\section*{Appendix: Heating-limited deflection of a Lorentz-driven copper beam}

\subsection*{Model and conventions}

A straight beam of length $L$, width $b$ and thickness $h$ lies along $x$, from $x=0$ to $x=L$. A current $I$ flows along $+x$, and a uniform applied field $B$ points along the width, $+y$. The force per length is then
\begin{equation}
q = BI = BJbh , \qquad J=\frac{I}{bh},
\label{eq:load}
\end{equation}
and it points along the thickness, $+z$. The static deflection $v(x)$ is counted positive along $+z$, and $\delta=v(L/2)$ is its value at midspan.

Both anchors block deflection and rotation. One of them slides freely along $x$, so the axial force is zero and thermal expansion builds up no axial stress. The beam is slender, its slopes are small, and its bending rigidity is
\begin{equation}
D = \frac{Ybh^3}{12},
\label{eq:rigidity}
\end{equation}
with $Y$ the Young's modulus along the beam. The Lorentz force is the sole transverse load.

Joule heat leaves through the two ends alone, which stay at ambient temperature. The thermal conductivity $k$ and the resistivity $r$ are constants, and the temperature is uniform over each cross-section. The peak temperature rise is called $\Delta T$.

The numerical case is a single-crystal copper beam with its edges along the cube axes. Its dimensions are $L=$ 200 $\mu$m, $b=$ 4 $\mu$m and $h=$ 2 $\mu$m. The field is 0.1 T and the permitted peak rise is 20 K. The model uses an assumed conductivity $k=$ 400 W/(m\,K) and an assumed resistivity $r=$ 20 n$\Omega$\,m. The numerical deflections below are therefore results of this model.

\subsection*{Wrong attempt}

\textbf{This derivation contains an error, and its result is wrong.}

The heat generated within a distance $s$ of midspan flows outward through the cross-sections at that distance. Each side carries the flux $rJ^2s$, so that
\begin{equation}
\Delta T=\int_0^{L/2}\frac{rJ^2s}{k}\,ds=\frac{rJ^2L^2}{8k},
\qquad
J=\frac{1}{L}\sqrt{\frac{8k\,\Delta T}{r}} .
\label{eq:heat}
\end{equation}
For a uniformly loaded beam held at both ends, the attempt takes the midspan deflection as
\begin{equation}
\delta_{\mathrm{wrong}}=\frac{5}{384}\,\frac{qL^4}{D}.
\label{eq:faulty}
\end{equation}
Inserting Eqs.~\eqref{eq:load}, \eqref{eq:rigidity} and \eqref{eq:heat} gives
\begin{equation}
\delta_{\mathrm{wrong}}
=\frac{5\sqrt2}{16}\,\frac{BL^3}{Yh^2}\sqrt{\frac{k\,\Delta T}{r}}
\qquad\text{(wrong)}.
\label{eq:wrongresult}
\end{equation}

\subsection*{The symptom: a rotating clamp}

The wrong deflection can be tested against the anchor conditions. With constant $D$ and zero axial force, the beam equation is
\begin{equation}
D\,\frac{d^4v}{dx^4}=q .
\label{eq:beam}
\end{equation}
The load and the bending conditions are symmetric about midspan, so $v$ is symmetric too. The symmetric solutions with $v(0)=v(L)=0$ form a family with one constant $c$:
\begin{equation}
v(x)=\frac{q}{24D}\,x^2(L-x)^2+c\,x(L-x).
\label{eq:family}
\end{equation}
Its midspan value and end slope are
\begin{equation}
v(L/2)=\frac{qL^4}{384D}+\frac{cL^2}{4},
\qquad
v'(0)=cL .
\label{eq:ends}
\end{equation}
Equation~\eqref{eq:faulty} requires $c=qL^2/(24D)$. The end slope is then
\begin{equation}
v'(0)=\frac{qL^3}{24D}
=\frac{16}{5}\,\frac{\delta_{\mathrm{wrong}}}{L}.
\label{eq:symptom}
\end{equation}
In the numerical case this is a rotation of 13.4 mrad at an anchor that blocks rotation. The contradiction gives the error away.

\subsection*{The faulty line}

The faulty line is Eq.~\eqref{eq:faulty}. For the value of $c$ that it requires, Eq.~\eqref{eq:family} gives
\begin{equation}
v''(0)=\frac{qL^2}{12D}-2c=0 .
\end{equation}
The coefficient $5/384$ thus belongs to simply supported ends, which carry no bending moment and are free to rotate. The sliding anchor releases axial displacement, but it does not release rotation. The load in Eq.~\eqref{eq:load} and the heat balance in Eq.~\eqref{eq:heat} remain correct.

\subsection*{Mended derivation}

The clamp condition $v'(0)=0$ gives $c=0$ in Eq.~\eqref{eq:ends}. By symmetry the slope at $x=L$ vanishes as well. Hence
\begin{equation}
v(x)=\frac{q}{24D}\,x^2(L-x)^2,
\qquad
\delta=\frac{1}{384}\,\frac{qL^4}{D}.
\label{eq:clamped}
\end{equation}
With $q=BJbh$ and $D=Ybh^3/12$, the width cancels:
\begin{equation}
\delta=\frac{12}{384}\,\frac{BJL^4}{Yh^2}
=\frac{BJL^4}{32Yh^2}.
\end{equation}
The heat balance limits the current density to the value in Eq.~\eqref{eq:heat}. Since $\sqrt8/32=\sqrt2/16$, the deflection at the permitted peak rise is
\begin{equation}
\boxed{\;
\delta=\frac{\sqrt2}{16}\,\frac{BL^3}{Yh^2}
\sqrt{\frac{k\,\Delta T}{r}}
\;}
\label{eq:result}
\end{equation}
This result holds under the premises stated at the start: uniform properties, small slopes, zero axial force, ends clamped against rotation, and heat loss through the ends alone.

\subsection*{Size of the error in the copper beam}

The modulus follows from the cubic elastic constants. Under uniaxial stress along a cube axis, the lateral stresses vanish. If $e_1$ is the axial strain and $e_2$ the lateral strain, then
\begin{equation}
0=C_{12}e_1+(C_{11}+C_{12})e_2 ,
\end{equation}
and the ratio of axial stress $C_{11}e_1+2C_{12}e_2$ to axial strain is
\begin{equation}
Y=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}} .
\label{eq:young}
\end{equation}
The compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke) give $Y=$ 66.8 GPa.

At the permitted peak rise the beam carries 71.6 mA. The two deflections are:

\begin{center}
\begin{tabular}{lcc}
\hline
End condition used & Load coefficient & Midspan deflection (nm) \\
\hline
Simply supported (wrong) & $5/384$ & 837 \\
Clamped (correct) & $1/384$ & 167 \\
\hline
\end{tabular}
\end{center}

The wrong value is five times the correct one. It exceeds the correct deflection by 669 nm, which is four times the correct deflection itself.

Position $x/L$ along the copper beam is the variable in the plot of the two deflection profiles, with the beam dimensions, the field of 0.1 T and the peak rise of 20 K held fixed. The clamped profile leaves both anchors with zero slope, whereas the simply supported one rises at a finite angle from the very ends.

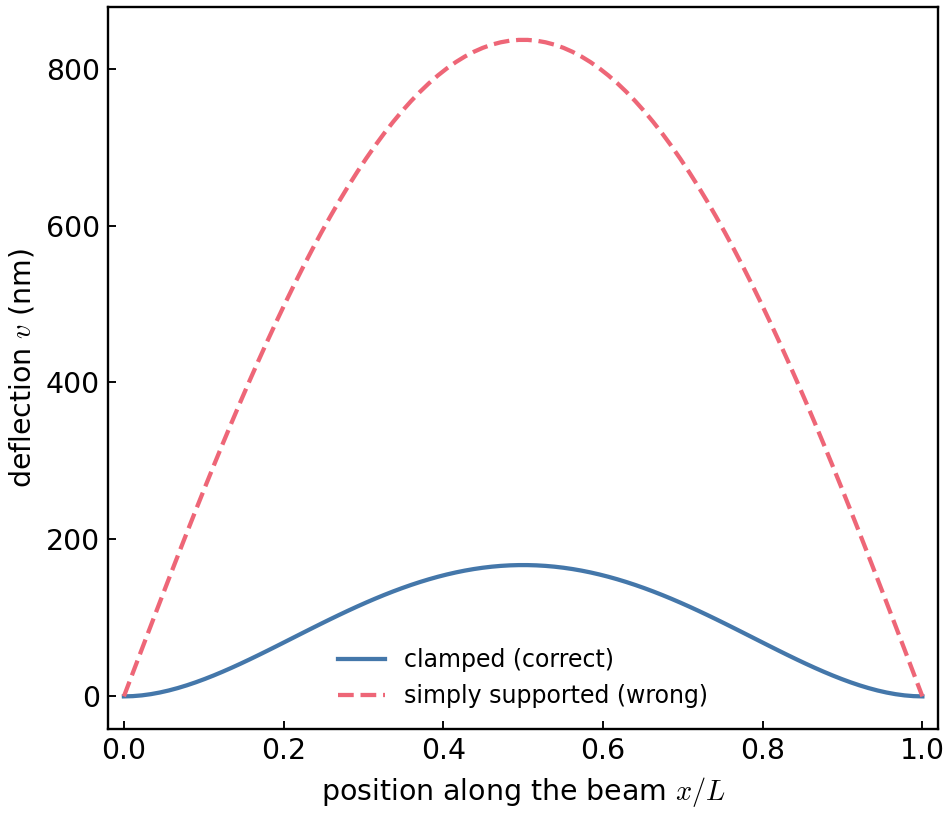

The error grows when the formula is used to find the heating for a required deflection. Solving Eq.~\eqref{eq:result} for the peak rise gives
\begin{equation}
\Delta T=\frac{128\,r\,Y^2h^4\delta^2}{k\,B^2L^6}.
\label{eq:inverse}
\end{equation}
Since $\Delta T\propto\delta^2$, the wrong coefficient understates the required rise by a factor of 25. To reach the deflection promised by Eq.~\eqref{eq:wrongresult}, the constant-property model requires a peak rise of 500 K instead of 20 K.

The travel of the sliding anchor follows from the same heat balance. The temperature rise at distance $s$ from midspan is $\Delta T(1-4s^2/L^2)$, and its mean over the beam is $2\Delta T/3$. With a constant expansion coefficient $\alpha$, the free thermal elongation is
\begin{equation}
\Delta L=\frac{2}{3}\,\alpha L\,\Delta T .
\end{equation}
The compiled value $\alpha=$ 16.5 ppm/K at 293 K (Kaye and Laby Online, NPL) gives $\Delta L=$ 44 nm. The anchor takes up this elongation by axial sliding, while its resistance to rotation fixes the coefficient $1/384$.